**Hot-atom abstraction: response to coverage and to the visit probabilities**

**Question**

D atoms strike an H-covered Ni(100) surface at 120 K. Some of them become hot atoms, which move from site to site until they either abstract an adsorbed H atom as HD or stick at an empty site. How do the abstraction probability and its order in coverage respond when

(a) the H coverage is halved,
(b) the reaction probability per visit to an occupied site is halved,
(c) the sticking probability per visit to an empty site is doubled,
(d) both probabilities are halved by a common factor?

Each change starts from the same reference state, and everything else is held fixed.

**Model and conventions**

The coverage θ is the fraction of sites occupied by H, with 0 < θ < 1. The surface carries no D at the start of the exposure, and the results refer to that moment. Each visit, including the first, finds an occupied site with probability θ, independently of earlier visits. At an occupied site the hot atom reacts with probability p_r; at an empty site it sticks with probability p_s. Both probabilities are positive and the same at every visit. If neither event occurs, the atom moves on. Hot atoms have no other loss channel, and adsorbed H neither desorbs nor recombines thermally.

The reference state has θ = 0.5, with assumed values p_r = 0.3 and p_s = 0.1. The numerical results therefore belong to this model, not to measured Ni(100).

**Abstraction probability and order**

One visit ends the hot atom's motion with probability

w = p_r θ + p_s (1 − θ).

Abstraction at visit k + 1 requires k visits without an event, followed by a reaction. Summing over k = 0, 1, 2, … gives

P = Σ (1 − w)^k p_r θ = p_r θ / w.

The mean number of visits is 1/w. If hot atoms form at a fixed rate F per unit area, HD forms at the rate F P. The local order of this rate in coverage, at fixed p_r and p_s, is

n = d ln P / d ln θ = 1 − θ (p_r − p_s)/w = p_s / w.

Two rearrangements make the responses easy to read:

P/(1 − P) = (p_r/p_s) · θ/(1 − θ),
n = (1 − P)/(1 − θ).

The first is the odds of abstraction against sticking. It depends on the two visit probabilities through their ratio.

**Prediction by reasoning**

(a) Halving θ removes reaction partners and adds empty sites, so P falls. In the reference state p_r > p_s, so w falls too. Since P/θ = p_r/w, this quotient rises, and P keeps more than half of its former value. The order n = p_s/w also rises.

(b) Halving p_r halves the odds, so P falls. Because w falls as well, P = p_r θ/w again keeps more than half of its value. At fixed θ, the lower P means a higher n.

(c) Doubling p_s also halves the odds. P and n must therefore take the same values as in (b), although the hot atom now makes fewer visits.

(d) A common factor cancels from the odds. P and n stay unchanged, while w is halved and the mean number of visits doubles.

Change (a) lowers P more than (b) does. Halving θ multiplies the odds by ½(1 − θ)/(1 − θ/2), which is less than ½ because the empty fraction grows at the same time.

**Calculation**

In the reference state w = 0.200, so P = 0.750, n = 0.500 and the mean number of visits is 5. The changes give:

(a) θ = 0.250: P = 0.500, n = 0.667, mean visits 6.67. The HD rate is multiplied by 0.667.

(b) p_r = 0.150: P = 0.600, n = 0.800, mean visits 8. The HD rate is multiplied by 0.800.

(c) p_s = 0.200: P = 0.600, n = 0.800, mean visits 4. The HD rate is multiplied by 0.800.

(d) p_r = 0.150 and p_s = 0.0500: P = 0.750, n = 0.500, mean visits 10. The HD rate is multiplied by 1.

Halving the coverage moves the reference state down along the upper curve, whereas halving p_r/p_s drops it to the lower curve at the same θ, which is the smaller loss. The curves show P against θ, the upper one for p_r = 0.3 and p_s = 0.1, the lower one for half that ratio, and the vertical lines mark the reference coverage and the halved one.

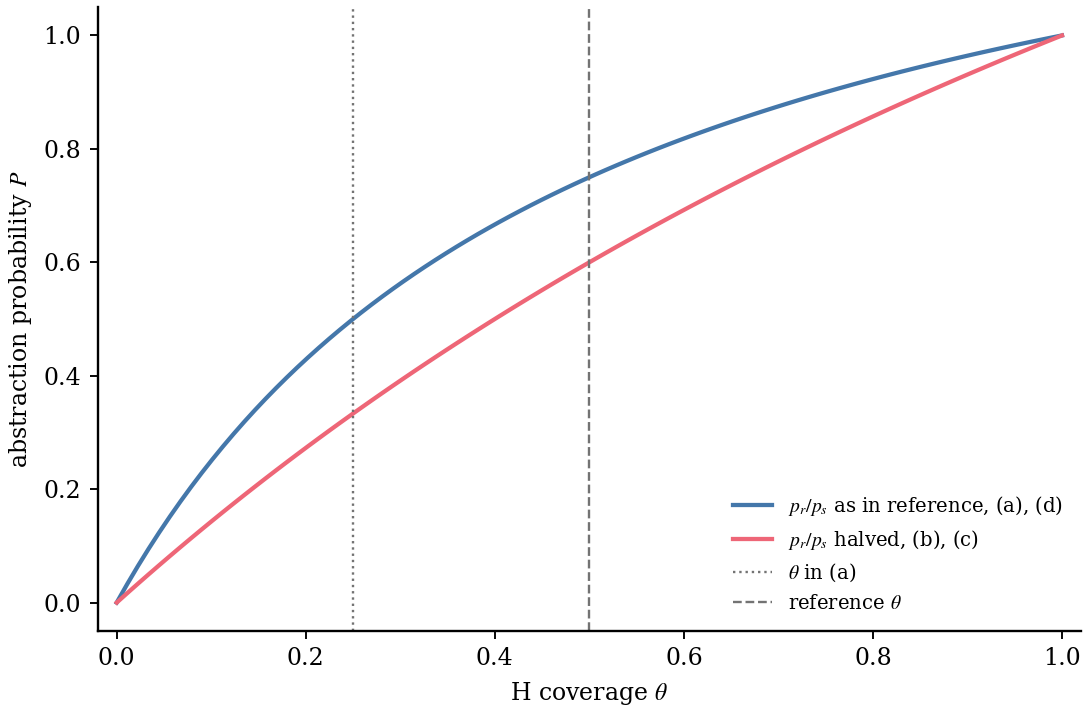

**Apparent order between two coverages**

The two rates in (a) define an apparent order over a finite interval:

m = ln(P_a/P_0) / ln(θ_a/θ_0) = 0.585,

where the subscript 0 marks the reference state and a the halved coverage. Since ln(P_0/P_a) is the integral of n over ln θ from θ_a to θ_0, m is the mean of the local order on a logarithmic coverage scale. For p_r > p_s the local order falls steadily as θ grows, so m lies between 0.500 and 0.667. A fractional order thus follows from the competition between reaction and sticking, although each single reaction removes one H atom.